\paragraph{On the claim $T=\sqrt{2N\varepsilon}/A$, which is wrong.}
This reprofiling interval, for $N$ bits, a failure rate $A$ and a permitted uncorrectable probability $\varepsilon$, is too long for the memory defined below when $\varepsilon$ is small: it counts bits where codewords belong.

\paragraph{On ``clean codewords''.}
The memory holds $W$ equal codewords of $n\ge 3$ cells each, so $N=nW$. The code corrects one error per word, and a word counts as uncorrectable once two of its cells have failed, whatever data it stores. Reprofiling finds and replaces every failed cell, so each interval $T$ starts clean. The probability $P$ that at least one word becomes uncorrectable within one interval must not exceed $\varepsilon$.

\paragraph{On ``failures appear randomly''.}
A variable-retention-time (VRT) failure is a drop of a cell's retention time below the refresh period. We take it to persist until reprofiling. Failure events form a Poisson process of constant total rate $A$, and each strikes a cell chosen uniformly and independently; striking a failed cell changes nothing. By Poisson splitting, the cells fail independently within the interval, each with probability
\begin{equation}\label{eq:p}
p=1-\exp(-AT/N).
\end{equation}

\paragraph{On the numbers.}
The module stores $16$ GB of data, with 1 GB $=2^{30}$ bytes of 8 bits, $A=10$ per hour and $\varepsilon=1 \times 10^{-6}$. We assume a model code with $k=64$ data bits in $n=72$ cells, check cells failing like data cells. Then $W=2.15 \times 10^{9}$ and $N=1.55 \times 10^{11}$.

\paragraph{The wrong attempt.}
The number $K$ of events in one interval is Poisson distributed with mean $AT$, so the expected number of pairs of events is
\begin{equation}\label{eq:pairs}
\left\langle\frac{K(K-1)}{2}\right\rangle
=\frac{\exp(-AT)}{2}\sum_{K=2}^{\infty}\frac{(AT)^K}{(K-2)!}
=\frac{(AT)^2}{2}.
\end{equation}
``There are $N$ places to land, so a given pair collides with probability''
\begin{equation}\label{eq:slip}
c_{\mathrm{bad}}=\frac{1}{N}\qquad\mbox{(wrong)}.
\end{equation}
Setting the product of (\ref{eq:pairs}) and (\ref{eq:slip}) equal to $\varepsilon$ gives
\begin{equation}\label{eq:bad}
T_{\mathrm{bad}}=\frac{\sqrt{2N\varepsilon}}{A}\qquad\mbox{(wrong)},
\end{equation}
or $55.6$ hours for the module.

\paragraph{The symptom.}
At fixed $N$, the word length appears nowhere in (\ref{eq:bad}). The argument therefore promises the same protection if all $N$ cells form a single word that corrects one error. That memory survives the interval with probability
\begin{equation}\label{eq:single}
S=(1-p)^N+Np\,(1-p)^{N-1}.
\end{equation}
During $T_{\mathrm{bad}}$ an average of $556$ events arrive, and (\ref{eq:single}) gives $S=1.7 \times 10^{-239}$. The attempt promised a survival probability of at least $1-\varepsilon$.

\paragraph{The faulty line.}
Equation (\ref{eq:pairs}) is sound; the fault is (\ref{eq:slip}). The fraction $1/N$ is the probability that two events strike the \emph{same cell}. Such a pair leaves one failed cell, which the code corrects. A harmful pair has its second event in one of the other $n-1$ cells of the first event's word, and the attempt counts none of these.

\paragraph{The mended derivation.}
Call a pair colliding if both events strike the same \emph{word}. Wherever the first lands, $n$ of the $N$ cells qualify for the second, so the collision probability is $n/N=1/W$. Positions are independent of $K$, and expectations add even when pairs share an event. The expected number of colliding pairs is therefore
\begin{equation}\label{eq:mu}
\mu=\frac{(AT)^2}{2W}.
\end{equation}
An uncorrectable word requires at least one colliding pair, so Markov's inequality gives $P\le\mu$. Choosing $\mu=\varepsilon$ thus guarantees $P\le\varepsilon$ and yields
\begin{equation}\label{eq:good}
T=\frac{\sqrt{2W\varepsilon}}{A},
\end{equation}
or $6.55$ hours for the module.

\paragraph{On replacing a probability by a mean.}
The margin in $P\le\mu$ follows from (\ref{eq:p}). Each word is uncorrectable with a binomial probability $q$, independently of the others:
\begin{equation}\label{eq:full}
q=\sum_{j=2}^{n}\binom{n}{j}p^j(1-p)^{n-j},
\qquad P=1-(1-q)^W.
\end{equation}
To lowest order in $T$, $p=AT/N$ and $P=Wq$ with the $j=2$ term retained, so
\begin{equation}\label{eq:lead}
P\simeq W\,\frac{n(n-1)}{2}\left(\frac{AT}{nW}\right)^2
=\left(1-\frac{1}{n}\right)\mu.
\end{equation}
The subtracted part, $\mu/n=(AT)^2/(2N)$, is the mean number of same-cell pairs, the very quantity that the wrong attempt limited.

\paragraph{The size of the error.}
Dividing (\ref{eq:bad}) by (\ref{eq:good}) gives
\begin{equation}
\frac{T_{\mathrm{bad}}}{T}=\sqrt{\frac{N}{W}}=\sqrt{n},
\end{equation}
independent of $A$, $\varepsilon$ and the capacity. For the model code the interval is too long by a factor of $8.49$; counting the $kW$ data bits instead would make it too long by $\sqrt{k}=8$. The table takes $\mu$ from (\ref{eq:mu}) and $P$ from (\ref{eq:full}).

\begin{center}
\begin{tabular}{lcc}
 & Words counted & Bits counted (wrong)\\
\hline
Interval in hours & $6.55$ & $55.6$\\
Mean number of events & $65.5$ & $556$\\
Colliding pairs $\mu$ & $1.00 \times 10^{-6}$ & $7.20 \times 10^{-5}$\\
Probability $P$ & $9.86 \times 10^{-7}$ & $7.10 \times 10^{-5}$\\
\end{tabular}
\end{center}

Because $\mu$ is quadratic in the interval, the slip raises it from $\varepsilon$ to $n\varepsilon$, and (\ref{eq:lead}) gives $P\simeq(n-1)\varepsilon$. The full expression (\ref{eq:full}) agrees: a module reprofiled every $55.6$ hours has $71.0$ times the permitted probability of an uncorrectable word in each interval.

How long can the interval grow before $P$ exceeds $\varepsilon$? The plot shows $P$ and the two pair counts against $T$ for the 16 GB module with $n=72$ and $A=10$ per hour: the bound $\mu$ follows $P$ closely while both are small and reaches $\varepsilon$ at 6.55 hours. The count by bits lies a factor $n$ below $\mu$ throughout, so it reaches $\varepsilon$ only at 55.6 hours, where $P$ has already risen to $7.10 \times 10^{-5}$.

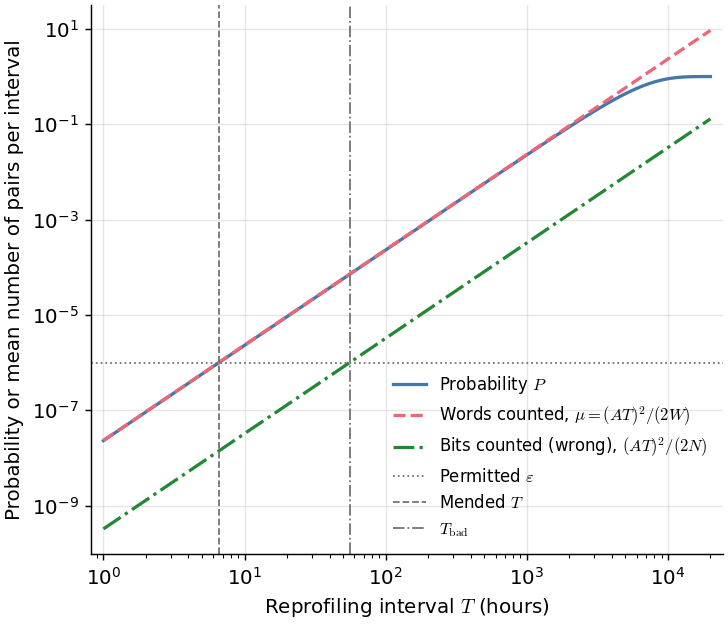

